# Slope parameter from exponentially decaying metal-induced gap states

Gap states at a metal–semiconductor contact store charge at a distance from the metal. That charge and its image form a dipole, which opposes a change of the Schottky barrier when the metal work function changes. For a state density that decays exponentially into the semiconductor, the resulting slope parameter has a closed form:

$$S=\frac{1}{I_0(a)},\qquad a=2\lambda\sqrt{\frac{e^2D_0}{\varepsilon}} .$$

Here $I_0$ is the modified Bessel function of the first kind and order zero. The derivation below starts from the charge in the gap states and ends with a model metal/Ge contact.

## 1. Premises and conventions

The metal fills $z<0$ and the semiconductor fills $z>0$. The elementary charge $e$ is positive, and all barriers and band positions are electron energies. The premises are:

1. **Geometry.** The interface is planar and uniform, so every quantity depends on $z$ alone. The metal is a perfect conductor with its surface at $z=0$.
2. **State density.** The gap states have the density
$$D(z)=D_0\,e^{-z/\lambda}$$
per volume and energy. It is constant in energy between the Fermi level $E_F$ and the charge neutrality level $E_{CNL}$.
3. **Neutrality.** The gap states are locally neutral when they are filled up to $E_{CNL}(z)$. This level follows the bands rigidly and lies a fixed energy $\phi_{CNL}$ below the conduction band edge $E_C(z)$.
4. **Occupation.** The states are filled up to $E_F$, which is constant through the contact. The occupation is a step at $E_F$.
5. **Dielectric response.** The permittivity $\varepsilon$ is uniform for $z>0$. It describes the response of the semiconductor without the added gap-state charge.
6. **No other space charge.** Dopants and free carriers contribute no charge within the tail. Beyond the tail the bands are flat; section 6 replaces this flat-band condition by a fixed slope.

The length $\lambda$ belongs to the density. If a wave function decays as $e^{-qz}$, its density decays as $e^{-2qz}$, so that $\lambda=1/(2q)$.

Integrating the density over depth gives the number of states per area and energy:

$$\int_0^\infty D_0e^{-z/\lambda}\,dz=D_0\lambda .$$

## 2. The energy offset and its boundary values

The useful variable is the offset between the neutrality level and the Fermi level,

$$U(z)=E_{CNL}(z)-E_F .$$

Let $\phi_M$ be the metal work function and $\chi$ the electron affinity of the semiconductor. Let $\Delta_b$ be the energy step from the interface bonds, located at $z=0$. The conduction band edge just inside the semiconductor then lies at

$$E_C(0)-E_F=\phi_M+\Delta_b-\chi .$$

Subtracting $\phi_{CNL}$ gives the first boundary value:

$$U_0\equiv U(0)=\phi_M+\Delta_b-\chi-\phi_{CNL}.$$

The barrier is read beyond the tail, where the bands are flat. With $U_b\equiv U(\infty)$, the electron barrier is

$$\phi_{Bn}=E_C(\infty)-E_F=\phi_{CNL}+U_b .$$

The slope parameter is defined as

$$S=\frac{d\phi_{Bn}}{d\phi_M}$$

at fixed $\chi$, $\phi_{CNL}$, $\Delta_b$, $D_0$, $\lambda$ and $\varepsilon$. Under these conditions $dU_0=d\phi_M$ and $dU_b=d\phi_{Bn}$, so $S=dU_b/dU_0$. The task is to find how much of the offset at the metal survives beyond the tail.

## 3. Linear screening equation

Suppose $U>0$. The neutrality level then lies above the Fermi level, and the states between the two levels are empty although neutrality requires them to be filled. Their number per volume is $D(z)U(z)$, and each missing electron leaves a charge $+e$. Thus

$$\rho(z)=eD_0e^{-z/\lambda}U(z).$$

For $U<0$ the same formula gives the negative charge of the extra electrons. The charge is linear in $U$ because the density is constant in energy.

The electrostatic potential $\varphi$ obeys Poisson's equation, $\varphi''=-\rho/\varepsilon$. An electron energy shifts by $-e\varphi$, so $U''=-e\varphi''=e\rho/\varepsilon$. Inserting the charge density gives

$$\frac{d^2U}{dz^2}=\kappa^2e^{-z/\lambda}U,\qquad \kappa^2=\frac{e^2D_0}{\varepsilon}.$$

Since $D_0$ is a density per volume and energy, $\kappa$ is an inverse length. It is the screening wave number that the semiconductor would have if the density kept its interface value $D_0$ at every depth.

## 4. Solution of the screening equation

### Change of variable

Define

$$s(z)=a\,e^{-z/(2\lambda)},\qquad a=2\lambda\kappa .$$

The interface is at $s=a$, and the far side of the tail is at $s\to0$. Because $ds/dz=-s/(2\lambda)$, the first derivative is

$$\frac{dU}{dz}=-\frac{s}{2\lambda}\frac{dU}{ds}.$$

Applying the same operation once more gives

$$\frac{d^2U}{dz^2}=\frac{1}{4\lambda^2}\left(s^2\frac{d^2U}{ds^2}+s\frac{dU}{ds}\right).$$

On the right side of the screening equation, $e^{-z/\lambda}=s^2/a^2$ and $\kappa^2/a^2=1/(4\lambda^2)$. The common factor cancels, leaving

$$s^2\frac{d^2U}{ds^2}+s\frac{dU}{ds}-s^2U=0 .$$

This is the modified Bessel equation of order zero. Its general solution is

$$U=A\,I_0(s)+B\,K_0(s).$$

### Boundary condition beyond the tail

The derivatives $I_0'=I_1$ and $K_0'=-K_1$ give

$$\frac{dU}{dz}=\frac{s}{2\lambda}\left[-A\,I_1(s)+B\,K_1(s)\right].$$

As $s\to0$, $sI_1(s)\to0$ and $sK_1(s)\to1$. The slope beyond the tail is therefore $B/(2\lambda)$. Flat bands require $B=0$.

Since $I_0(0)=1$, the remaining constant is $A=U_b$. The profile is

$$U(z)=U_b\,I_0\!\left(a\,e^{-z/(2\lambda)}\right).$$

### Boundary condition at the metal

At $z=0$ this becomes $U_0=U_bI_0(a)$. Hence

$$\boxed{S=\frac{U_b}{U_0}=\frac{1}{I_0\!\left(2\lambda\sqrt{e^2D_0/\varepsilon}\right)}}$$

The ratio equals the derivative because the relation between $U_b$ and $U_0$ is linear. The barrier follows as

$$\phi_{Bn}=\phi_{CNL}+S\left(\phi_M+\Delta_b-\chi-\phi_{CNL}\right).$$

For $D_0\to0$, $S\to1$ and the barrier becomes $\phi_M+\Delta_b-\chi$. For $a\to\infty$, $S\to0$ and the barrier approaches $\phi_{CNL}$ at fixed $U_0$.

If the bond step varies with the metal, differentiating the barrier formula gives $d\phi_{Bn}/d\phi_M=S(1+d\Delta_b/d\phi_M)$. A slope taken across such metals then contains a bonding contribution as well as the screening factor $S$.

## 5. Weak screening and its physical meaning

### Series for the slope parameter

Define the dimensionless screening strength

$$g=\lambda^2\kappa^2=\frac{e^2D_0\lambda^2}{\varepsilon}.$$

Then $a=2\sqrt g$. A direct series solution shows how $g$ enters. Write

$$U(z)=U_b\sum_{k=0}^{\infty}c_k e^{-kz/\lambda},\qquad c_0=1 .$$

This form has zero slope at infinity. Two derivatives multiply term $k$ by $k^2/\lambda^2$, while the screening factor raises the exponent index by one. Matching equal exponentials gives

$$k^2c_k=g\,c_{k-1},\qquad\text{so}\qquad c_k=\frac{g^k}{(k!)^2}.$$

Setting $z=0$ yields

$$\frac1S=\sum_{k=0}^{\infty}\frac{g^k}{(k!)^2}=1+g+\frac{g^2}{4}+\frac{g^3}{36}+\cdots ,$$

which is the power series of $I_0(2\sqrt g)$. For $g\ll1$, keeping the terms through first order in $1/S$ gives

$$S\approx S_w=\frac{1}{1+e^2D_0\lambda^2/\varepsilon}.$$

All omitted terms in $1/S$ are positive. Therefore $S<S_w$ for every $g>0$. Expanding both expressions gives the leading difference $S_w-S=g^2/4+O(g^3)$.

### The same result from the dipole

Multiply $U''$ by $z$ and integrate by parts:

$$\int_0^\infty zU''\,dz=\left[zU'\right]_0^\infty-\int_0^\infty U'\,dz=U_0-U_b .$$

The boundary term vanishes because $U'$ decays as $e^{-z/\lambda}$. With the screening equation,

$$U_0-U_b=\frac{e^2D_0}{\varepsilon}\int_0^\infty z\,e^{-z/\lambda}U(z)\,dz .$$

The energy drop is thus set by the first moment of the charge, which is its dipole with the metal surface. Replacing $U(z)$ by $U_b$ under the integral gives $U_0-U_b=gU_b$, because $\int_0^\infty ze^{-z/\lambda}dz=\lambda^2$. This is again $S_w$.

The weak-screening formula is also that of a single sheet with $D_0\lambda$ states per area and energy at distance $\lambda$ from the metal. In the full solution, $|U|$ is larger near the metal than beyond the tail. The near states therefore hold more charge than the replacement $U\to U_b$ assigns to them, and the slope parameter is smaller.

### Sensitivity to tail length and density

Differentiating $\ln S=-\ln I_0(a)$ with $a\propto\lambda\sqrt{D_0}$ gives

$$\frac{\partial\ln S}{\partial\ln\lambda}=-\frac{aI_1(a)}{I_0(a)},\qquad
\frac{\partial\ln S}{\partial\ln D_0}=-\frac{aI_1(a)}{2I_0(a)}.$$

A small relative change of $\lambda$ has twice the effect of the same relative change of $D_0$. In the weak-screening formula, $\lambda$ enters twice: through the number of states $D_0\lambda$ of the equivalent sheet and through its distance $\lambda$ from the metal.

For $a\to\infty$, the asymptotic form $I_0(a)\sim e^a/\sqrt{2\pi a}$ gives

$$S\sim\sqrt{2\pi a}\,e^{-a}.$$

At fixed $D_0$, the slope parameter then falls exponentially with $\lambda$, apart from the square-root factor.

## 6. Effect of a fixed field beyond the tail

Let the flat-band condition be replaced by a prescribed slope $U'(\infty)=G$, an energy per length. Section 4 then gives $B=2\lambda G$. For small $s$,

$$K_0(s)=-\ln\frac{s}{2}-\gamma+o(1),$$

where $\gamma$ is Euler's constant. Since $\ln(s/2)=\ln(\kappa\lambda)-z/(2\lambda)$, the far profile is a straight line, $U\to U_b+Gz$. Here $U_b$ denotes its intercept at $z=0$:

$$U_b=A-2\lambda G\left[\ln(\kappa\lambda)+\gamma\right].$$

The metal boundary condition is $U_0=A I_0(a)+2\lambda G K_0(a)$. Eliminating $A$ yields

$$U_b=SU_0-2\lambda G\left[S K_0(a)+\ln(\kappa\lambda)+\gamma\right].$$

The field shifts the extrapolated barrier, but the second term does not contain $U_0$. At fixed $G$, the derivative $dU_b/dU_0$ is still $S=1/I_0(a)$.

## 7. Numerical illustration: metal/Ge with a long tail

Consider a model metal/Ge contact with flat bands beyond the tail. The compiled values for Ge at 300 K are a static dielectric constant of 16.2 (Ioffe Institute) and a band gap of 0.66 eV (Wing 2021). The model uses these bulk values up to the interface.

The gap-state density at the interface is assumed to be $D_0=$ 5 × 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$, with an assumed decay length $\lambda=$ 1 nm. The neutrality level is assumed to lie 0.1 eV above the valence band edge, so $\phi_{CNL}=$ 0.56 eV. The assumed offset at the metal is $U_0=$ −0.3 eV.

**Screening.** The inputs give $\kappa=$ 2.36 $\mathrm{nm^{-1}}$, $g=$ 5.58 and $a=$ 4.73. The slope parameter is

$$S=\frac{1}{I_0(a)}=$$ 0.0468.

The weak-screening formula would give 0.152, which is larger by a factor of 3.24. Here $g>1$, so the condition $g\ll1$ is not met and the Bessel function is needed.

**Barrier.** Without gap-state charge, the electron barrier would be $\phi_{CNL}+U_0=$ 0.260 eV. With screening it is $\phi_{CNL}+SU_0=$ 0.546 eV. Lowering the metal work function by an assumed 0.1 eV reduces this barrier by 4.68 meV. In both cases the Fermi level at the interface stays inside the gap.

**Stored charge.** Integrating $\rho=(\varepsilon/e)U''$ over the semiconductor gives the sheet charge

$$\sigma=-\frac{\varepsilon}{e}U'(0)=\frac{\varepsilon\kappa}{e}\frac{I_1(a)}{I_0(a)}U_0 .$$

For the original metal, $\sigma$ is negative. It corresponds to 5.63 × 10¹³ excess electrons per $\mathrm{cm^2}$ in the gap states, and the metal carries the opposite charge.

**Tail length.** With $D_0$ and $\varepsilon$ held fixed, shorter assumed tails give the following values:

| $\lambda$ (nm) | $g$ | $S=1/I_0(2\sqrt g)$ | $S_w=1/(1+g)$ |
|---:|---:|---:|---:|
| 0.25 | 0.349 | 0.724 | 0.741 |
| 0.5 | 1.40 | 0.337 | 0.417 |
| 1 | 5.58 | 0.0468 | 0.152 |

At the longest tail, the logarithmic sensitivity $\partial\ln S/\partial\ln\lambda$ is −4.19. In this model, shortening the gap-state tail therefore restores control of the barrier through the metal work function. These slopes and barriers are results of the model, since they rest on the assumed gap-state parameters.

The plot below shows $S$ and the weak-screening formula $S_w$ against the decay length $\lambda$, with $D_0=$ 5 × 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$ and a dielectric constant of 16.2 held fixed. Both curves start at 1 and stay close together for short tails. For longer tails $S$ drops well below $S_w$ and comes close to zero, while $S_w$ levels off more slowly.

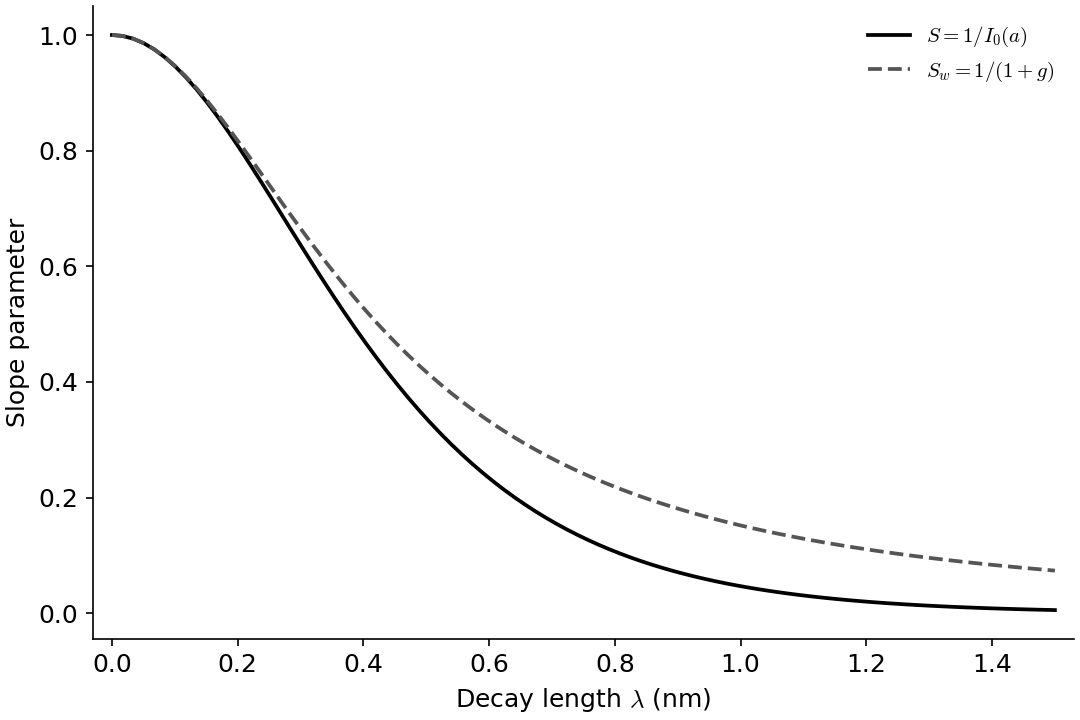

